# A lifetime read off a thermostat: a wrong attempt on C–H stretches at 200 K, and its repair

**The attempt in Section 2 is wrong.** In it I take the line width that the friction of thermostatted ring-polymer molecular dynamics (TRPMD) gives to an internal mode, and I read it as a vibrational lifetime. The results of Section 1 are sound, and I use them again in the repair.

## 1. Model and equations of motion

My model of the stretches of methane is four identical harmonic C–H bonds with the same bilinear coupling between each pair. It has no bends, rotation, collisions or radiation field. The force-constant matrix has equal diagonal elements and equal off-diagonal elements, so the normal coordinates are one in-phase stretch and three degenerate stretches orthogonal to it. I assume a wavenumber of 2900 cm⁻¹ for the first, 3000 cm⁻¹ for the other three, and a mass $m$ of 1 amu for each. These are round assumed parameters, and the numbers below belong to the model.

Unless I say otherwise, $q$ is one of the degenerate stretches, with $V(q)=\tfrac12 m\omega^2q^2$. Frequencies are angular, and I quote frequencies and widths as wavenumbers by dividing by $2\pi c$. A width is a full width at half maximum. The temperature is $T$ = 200 K, and $\beta=1/k_BT$.

### The ring polymer

With $n$ = 128 beads, $\beta_n=\beta/n$ and spring frequency $\omega_{\rm s}=n/\beta\hbar$, the ring-polymer Hamiltonian is

$$H_n=\sum_{j=0}^{n-1}\left[\frac{p_j^2}{2m}+\frac12 m\omega_{\rm s}^2(q_j-q_{j+1})^2+V(q_j)\right],\qquad q_n\equiv q_0 ,$$

and the distribution to be sampled is $\rho\propto e^{-\beta_nH_n}$. A real orthogonal Fourier transformation to coordinates $Q_k$ and momenta $P_k$ diagonalises the springs, with frequencies

$$\omega_k=2\omega_{\rm s}\sin\frac{k\pi}{n},\qquad k=0,\dots,n-1. \tag{1}$$

Mode $k=0$ is the centroid, $q_c=n^{-1}\sum_jq_j=Q_0/\sqrt n$. The others are the internal modes. TRPMD adds Langevin friction and noise:

$$dQ_k=\frac{P_k}{m}\,dt,\qquad dP_k=-\frac{\partial H_n}{\partial Q_k}\,dt-\gamma_kP_k\,dt+\sqrt{\frac{2m\gamma_k}{\beta_n}}\;dW_k. \tag{2}$$

The $W_k$ are independent Wiener processes, $\gamma_0=0$, and $\gamma_k>0$ for the internal modes. Averages run over the noise and over initial conditions drawn from $\rho$.

### What the friction preserves

The generator of (2) is $L=L_H+\sum_kL_k$, where $L_H$ generates the Hamiltonian flow and

$$L_kf=\gamma_k\left(-P_k\frac{\partial f}{\partial P_k}+\frac{m}{\beta_n}\frac{\partial^2f}{\partial P_k^2}\right)=\frac{m\gamma_k}{\beta_n}\,\frac1\rho\,\frac{\partial}{\partial P_k}\left(\rho\,\frac{\partial f}{\partial P_k}\right).$$

I take the scalar product weighted by $\rho$, for a smooth confining potential. Integration by parts shows that each $L_k$ is symmetric and that $L_H$ is antisymmetric. Reversal of all momenta, $\mathcal R$, changes the sign of $L_H$ and leaves $L_k$ alone. Hence

$$L^\dagger=\mathcal R L\mathcal R ,$$

which is detailed balance with momentum reversal. Applied to a constant function it gives $L^\dagger1=0$, so $\rho$ is stationary. Both statements hold for any choice of the $\gamma_k$.

### One mode in the harmonic well

For the harmonic potential the modes decouple, and mode $k$ has the undamped frequency $\Omega_k=\sqrt{\omega^2+\omega_k^2}$. Let $C_k(t)=\langle Q_k(0)Q_k(t)\rangle$. The noise at $t>0$ is independent of $Q_k(0)$, so multiplying (2) by $Q_k(0)$ and averaging gives

$$\ddot C_k+\gamma_k\dot C_k+\Omega_k^2C_k=0,\qquad C_k(0)=\frac1{\beta_nm\Omega_k^2},\qquad \dot C_k(0)=0. \tag{3}$$

For $\gamma_k<2\Omega_k$ and $t\ge0$ the solution is

$$C_k(t)=\frac{e^{-\gamma_kt/2}}{\beta_nm\Omega_k^2}\left[\cos\nu_kt+\frac{\gamma_k}{2\nu_k}\sin\nu_kt\right],\qquad \nu_k=\sqrt{\omega^2+\omega_k^2-\frac{\gamma_k^2}{4}}. \tag{4}$$

The choice $\gamma_k=2\omega_k$ meets the condition for any $\omega>0$ and cancels the spring term under the root:

$$\gamma_k=2\omega_k:\qquad \nu_k=\omega,\qquad C_k(t)=\frac{e^{-\omega_kt}}{\beta_nm\Omega_k^2}\left[\cos\omega t+\frac{\omega_k}{\omega}\sin\omega t\right]. \tag{5}$$

Each internal mode now oscillates at the physical frequency, with amplitude decay rate $\omega_k$.

For the line shape I extend $C_k$ evenly in time and form $S_k(x)=\int C_k(t)e^{-ixt}dt$ over the whole time axis. The velocity spectrum of an internal mode is then

$$x^2S_k(x)=\frac{2\gamma_k}{\beta_nm}\,\frac{x^2}{(x^2-\Omega_k^2)^2+\gamma_k^2x^2}. \tag{6}$$

On the positive axis it peaks at $x=\Omega_k$ and falls to half its height where $x^2-\Omega_k^2=\pm\gamma_kx$. The positive roots are $\sqrt{\Omega_k^2+\gamma_k^2/4}\pm\gamma_k/2$, so the width is $\gamma_k$.

## 2. The attempt (wrong)

I want the lifetime $T_1$ of the first excited level of the stretch.

**Step 1: choose a signal.** Here $\beta\hbar\omega$ = 21.6, and the quantum variance

$$\langle q^2\rangle=\frac{\hbar}{2m\omega}\coth\frac{\beta\hbar\omega}{2}$$

corresponds to a root-mean-square displacement of 7.50 pm. The centroid has variance $1/\beta m\omega^2$, or a displacement of 2.28 pm. Wanting a signal that carries the whole quantum amplitude, I correlate each bead with itself:

$$B(t)=\frac1n\sum_j\langle q_j(0)q_j(t)\rangle=\frac1n\sum_kC_k(t).$$

The second form follows from the orthogonality of the transformation. Summing the modes gives $B(0)/\langle q^2\rangle$ = 0.9965, so the signal passes my check at $t=0$.

**Step 2: choose the friction.** With $\gamma_k=2\omega_k$, equation (5) gives

$$B(t)=\frac{\cos\omega t}{\beta m\omega^2}+\frac1{\beta m}\sum_{k=1}^{n-1}\frac{e^{-\omega_kt}}{\omega^2+\omega_k^2}\left[\cos\omega t+\frac{\omega_k}{\omega}\sin\omega t\right]. \tag{7}$$

Each term oscillates at 3000 cm⁻¹. I take this as a second check passed.

**Step 3: extract a width.** The damped terms hold 90.7 % of $B(0)$, so I set the undamped term aside and treat the damped part as the vibration. Its longest-lived terms are the degenerate pair $k=1$ and $k=n-1$, with $\omega_1$ corresponding to 873 cm⁻¹. By (6) their line has the width $\gamma_1=2\omega_1$, or 1747 cm⁻¹.

**Step 4: convert the width to a lifetime.** A level whose population decays as $e^{-t/T_1}$ to a stable ground level, with no other dephasing, has an amplitude that decays as $e^{-t/2T_1}$ and a line of width $1/T_1$. I therefore write

$$\frac1{T_1}=\gamma_1=2\omega_1\qquad\textbf{(wrong)} \tag{W}$$

and obtain the **wrong answer** that the C–H stretch lives for 3.04 fs at 200 K.

## 3. The symptom

The answer moves when I turn the thermostat. I put $\gamma_k=2\lambda\omega_k$ with $0<\lambda\le1$, which keeps all modes underdamped. By Section 1, each $\lambda$ gives the same distribution and obeys detailed balance, and the molecule's Hamiltonian does not contain $\lambda$. Equations (4), (6) and (W) nevertheless give:

| $\lambda$ | $\nu_1$ (cm⁻¹) | Width of mode 1 (cm⁻¹) | "Lifetime" $1/\gamma_1$ (fs) |
|---|---|---|---|
| 1 | 3000 | 1747 | 3.04 |
| 3/4 | 3055 | 1310 | 4.05 |
| 1/2 | 3094 | 873 | 6.08 |
| 1/4 | 3117 | 437 | 12.2 |

The "lifetime" is proportional to $1/\lambda$ and grows without bound as the friction is removed. A property of the molecule cannot depend on a parameter that I am free to choose in the sampling scheme.

The velocity spectrum (6) of mode 1, in units of $1/\beta_nm\omega$, is plotted for the four frictions of the table at 200 K with 128 beads, and the vertical line marks the stretch at 3000 cm⁻¹. The molecule is the same for every curve, yet the line narrows from 1747 cm⁻¹ at $\lambda=1$ to 437 cm⁻¹ at $\lambda=1/4$. Its maximum stays at $\Omega_1$, or 3125 cm⁻¹, above the physical frequency.

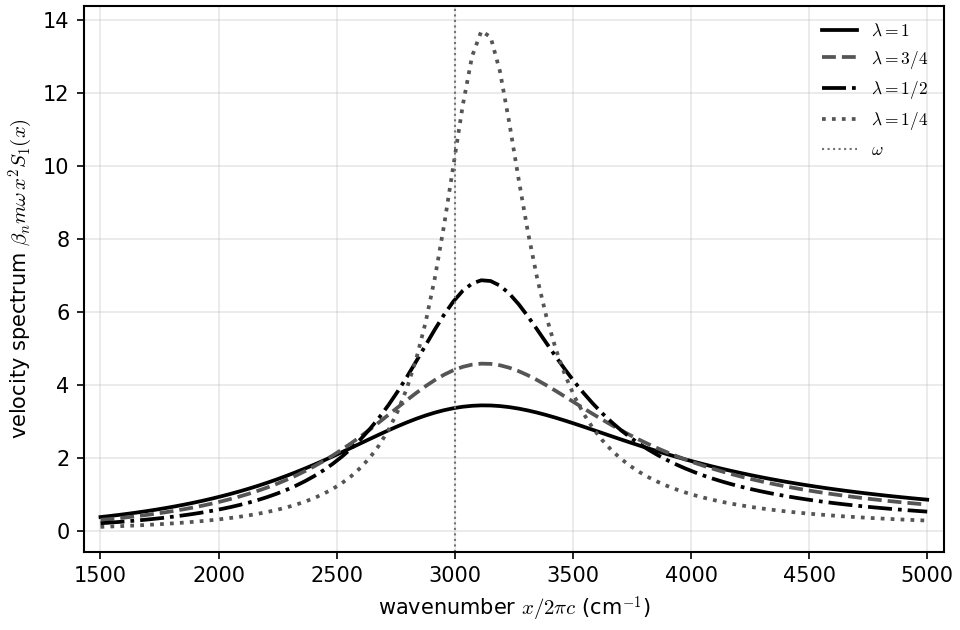

Fixing $\lambda=1$ does not rescue it. Inserting (1) into (W) gives

$$T_1^{\rm wrong}=\frac{\beta\hbar}{4n\sin(\pi/n)}\;\longrightarrow\;\frac{\hbar}{4\pi k_BT}\qquad(n\to\infty),$$

and the limit is 3.04 fs. This expression contains no mass, no force constant and no coupling to anything that could accept the energy. It assigns the same lifetime to the in-phase stretch, to the degenerate stretches and to a bond of any other stiffness. My answer is the thermal time $\beta\hbar$ multiplied by a numerical factor.

The term I set aside in Step 3 is a further warning. At long times (7) keeps oscillating with 9.30 % of its initial amplitude. If the vibration relaxed with lifetime $T_1$, that oscillation would die out as well.

## 4. The faulty line

The faulty line is (W). Equations (1) to (7) describe the stochastic process (2) correctly, and $\gamma_1$ is indeed the width of the line of mode 1. The relation between width and lifetime in Step 4 has a premise, however: the line must belong to the real-time correlation function of the molecule, and its damping must come from loss of population. I established neither. Steps 1 to 3 prepared the slip with two checks that have no bearing on this premise.

The check on $B(0)$ tests the distribution $\rho$. Since $\rho$ is the same for all frictions, that check contains no information about a decay rate.

The check on the frequency is satisfied by construction. The characteristic roots of (3) are $-\gamma_k/2\pm i\nu_k$, and their product is $\Omega_k^2$, so

$$\nu_k^2+\left(\frac{\gamma_k}{2}\right)^2=\omega^2+\omega_k^2. \tag{8}$$

For $\gamma_k<2\Omega_k$, friction moves the roots along a circle of radius $\Omega_k$ in the complex plane. Demanding $\nu_k=\omega$ forces the decay rate to be $\omega_k$: the spring frequency leaves the imaginary part of the root and reappears in the real part. The width is thus the price of restoring the frequency. The restoration concerns the oscillation in time, and the maximum of the velocity spectrum (6) stays at $\Omega_1$, or 3125 cm⁻¹, for any positive friction.

To see what does relax at the rate $\gamma_k$, I apply the generator to the mode energy $E_k=P_k^2/2m+\tfrac12m\Omega_k^2Q_k^2$, now for an ensemble out of equilibrium:

$$\frac{d\langle E_k\rangle}{dt}=-\gamma_k\left(\frac{\langle P_k^2\rangle}{m}-\frac1{\beta_n}\right).$$

The energy is exchanged with the thermostat. Its equilibrium value is $1/\beta_n=nk_BT$, which here is 5.93 times $\hbar\omega$ and doubles if I double the number of beads. The time $1/\gamma_k$ therefore characterises the thermalisation of an auxiliary coordinate of the path integral.

## 5. The mended derivation

I start again from the quantum correlation function and then identify the ring-polymer quantity that reproduces it.

### The quantum side

In terms of ladder operators, $\hat q(t)=\sqrt{\hbar/2m\omega}\,(\hat a e^{-i\omega t}+\hat a^\dagger e^{i\omega t})$. With $\bar N=1/(e^{\beta\hbar\omega}-1)$ and the oscillator Hamiltonian $\hat H$,

$$\langle e^{\sigma\hat H}\hat q\,e^{-\sigma\hat H}\,\hat q(t)\rangle=\frac{\hbar}{2m\omega}\left[(\bar N+1)e^{-\sigma\hbar\omega}e^{i\omega t}+\bar Ne^{\sigma\hbar\omega}e^{-i\omega t}\right]. \tag{9}$$

The Kubo-transformed correlation function $K(t)$ is the average of (9) over $0\le\sigma\le\beta$. Both $(\bar N+1)e^{-\sigma\hbar\omega}$ and $\bar Ne^{\sigma\hbar\omega}$ integrate to $1/\hbar\omega$ over this interval, so

$$K(t)=\frac{\cos\omega t}{\beta m\omega^2}. \tag{10}$$

The symmetrised correlation function $G(t)$ is the real part of (9) at $\sigma=0$:

$$G(t)=\frac{\hbar}{2m\omega}\coth\frac{\beta\hbar\omega}{2}\,\cos\omega t=\frac{\beta\hbar\omega}{2}\coth\frac{\beta\hbar\omega}{2}\;K(t). \tag{11}$$

Neither function decays.

### The ring-polymer side

I now average over the beads first and correlate afterwards. The spring forces cancel in the sum over beads, the harmonic force is linear, and $\gamma_0=0$. The centroid therefore obeys $\ddot q_c=-\omega^2q_c$, whatever friction acts on the internal modes, and

$$\langle q_c(0)q_c(t)\rangle=\frac{C_0(t)}{n}=\frac{\cos\omega t}{\beta m\omega^2}=K(t). \tag{12}$$

This holds for any $n$ and any internal frictions. The term that I discarded in Step 3 is the whole of the Kubo-transformed function.

The amplitude that I missed in Step 1 is supplied by the factor in (11), which equals 10.8. It multiplies the undamped line and adds no width. The functions $B$ and $G$ agree at $t=0$ up to the finite-bead error found in Step 1, but at later times the internal modes' share of $B$ decays, while all of $G$ keeps oscillating.

The spectrum of (12) consists of delta functions at $\pm\omega$. The mended answer for the model is

$$\text{line width}=0,\qquad \frac1{T_1}=0 .$$

It agrees with the fact that the first excited level is an eigenstate of the model's Hamiltonian, so that its population is constant.

### Where a physical width would appear

The same argument covers any positive-definite quadratic potential, including a stretch coupled bilinearly to a bath of oscillators. I use mass-weighted coordinates and give mode $k$ of each coordinate the same friction $2\omega_k$. An orthogonal transformation to the physical normal coordinates $y_a$, with frequencies $w_a$, then leaves the friction and the noise unchanged in form. For a coordinate $y=\sum_ac_ay_a$, equations (12) and (5) give

$$\langle y_c(0)y_c(t)\rangle=\frac1\beta\sum_a\frac{c_a^2}{w_a^2}\cos w_at, \tag{13}$$

$$\langle Y_k(0)Y_k(t)\rangle=\frac{e^{-\omega_kt}}{\beta_n}\sum_a\frac{c_a^2}{w_a^2+\omega_k^2}\left[\cos w_at+\frac{\omega_k}{w_a}\sin w_at\right], \tag{14}$$

where $y_c$ is the centroid of $y$ and $Y_k$ is its internal mode $k$. Transfer of energy out of $y$ shows in (13) through the spread of the weights over the frequencies $w_a$, which the physical couplings fix. The factor $e^{-\omega_kt}$ stands outside the sum in (14) and is the same whether those couplings are strong, weak or absent.

For a single C–H bond of my model, $c_a^2$ is 1/4 for the in-phase stretch and totals 3/4 for the degenerate set. Equation (13) then gives two sharp lines, 100 cm⁻¹ apart, which beat with a period of 334 fs. This describes vibrational amplitude passing to the other bonds and returning.

The quadratic premise enters through the centroid force. A term $gq^3/6$ in $V$ would add

$$-\frac{g}{2n}\sum_jq_j^2=-\frac g2\left(q_c^2+\frac1n\sum_{k\ge1}Q_k^2\right)$$

to that force, bringing the thermostatted coordinates into the centroid's equation of motion. The proof that the centroid is independent of the friction would then no longer apply. Before calling a centroid width a lifetime in such a potential, I would have to repeat the scan of Section 3, since independence of $\lambda$ is a necessary condition.

## 6. The size of the error

For the degenerate stretch at 200 K, with $\gamma_k=2\omega_k$, one vibrational period is $\tau=2\pi/\omega$ = 11.1 fs. The two treatments compare as follows.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Line width (cm⁻¹) | 1750 | 0 |
| Population decay rate (ps⁻¹) | 329 | 0 |
| Lifetime (fs) | 3.04 | infinite |
| Excited population left after $\tau$ | 0.0258 | 1 |
| Correlation at $\tau$ over its initial value ($B$ against $G$) | 0.125 | 1 |
| Share of the variance in the undamped line | 0.0930 | 1 |

Because the model's decay rate is zero, the entire width is error. It amounts to 58.2 % of the stretch wavenumber and to 17.5 times the separation of the two stretch lines. The false lifetime is shorter than one vibration, at 0.273 of a period. It would remove 97.4 % of the excited population during the first period, and one beat between the bonds would last 110 such lifetimes.

The friction $\gamma_k=2\omega_k$ on the internal modes preserves the ring-polymer distribution, detailed balance and the harmonic centroid dynamics, and it makes each internal mode oscillate at $\omega$. The accompanying amplitude decay time, $1/\omega_1$ = 6.08 fs for the slowest pair, is fixed by the temperature and the number of beads. The stretch of the model does not decay.